A model rough profile $h(x)$ is Brownian: heights a distance $r$ apart differ by a mean square $Ar$, with $A$ a constant length. In a window of length $L$, subtracting the mean height leaves an average variance $V_0=AL/6$. The map shows what happens if you instead subtract a straight line pinned to the profile at two points, $p$ and $q$.

**1. The black dot marks the line through both ends of the window. How does it compare with subtracting the mean?**

The dot sits on the thick contour, so the two leave equally much. The chord removes a tilt, but it also inherits the chance heights of two single points.

**2. Slide both pins inward to the centre of the innermost loop. What is gained, and what is paid?**

The pins now stand about $L/6$ from the ends, a distance $2L/3$ apart. Between pins, the mean square residual is proportional to their separation, and this stretch fills only $2/3$ of the window. Its contribution therefore falls to $(2/3)^2\approx0.44$ of $V_0$. The colour there lies between $-0.3$ and $-0.4$, so the total is 0.6 to 0.7 of $V_0$. The difference, roughly 0.2, is the price: it comes from the two outer strips, where the line is extrapolated.

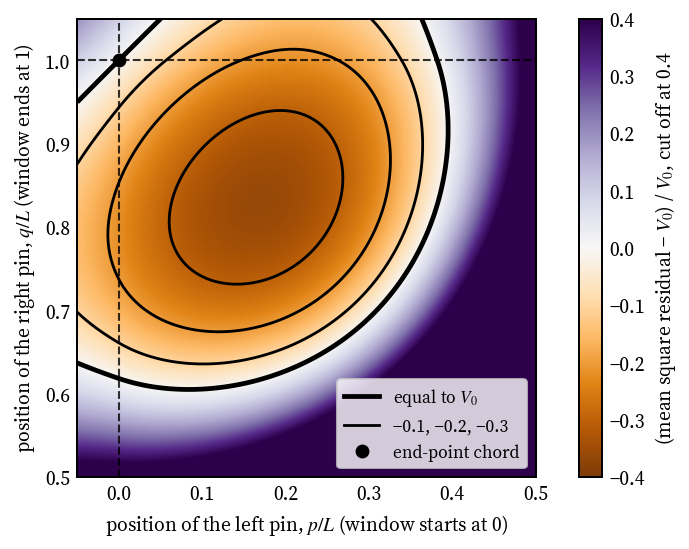

**3. The least-squares line leaves $V_1=AL/15$. Where on the map does a pinned line do as well?**

Nowhere. Since $V_1/V_0=6/15=0.4$, the map would have to reach $-0.6$, beyond the orange end of the colour bar. Even well-placed pins take their heights from two points, while the fit uses every point in the window.

**4. Keep the right pin at the window's end and move the left one inward from the dot, along the horizontal dashed line. Where is the advantage over subtracting the mean used up?**

Look for the second crossing with the thick contour. To calculate it, measure lengths in $L$ and mean squares in $AL$, and let $d=1-p$ be the pin separation.

Between the pins the contribution is $d^2/6$. At a distance $s$ to the left of the left pin, the profile has wandered by a mean square $s$, and the error of the extrapolated slope adds $s^2/d$. Integrating over the strip of length $1-d$ and setting the total equal to $V_0$ gives

$$\frac{d^2}{6}+\frac{(1-d)^2}{2}+\frac{(1-d)^3}{3d}=\frac16 .$$

Multiplying by $6d$ and collecting terms,

$$d^3-2d+1=(d-1)(d^2+d-1)=0 .$$

The root $d=1$ is the dot itself. The other positive root is $d=(\sqrt5-1)/2\approx0.618$, the inverse of the golden ratio. Subtract it from 1 and check the result against the crossing on the map.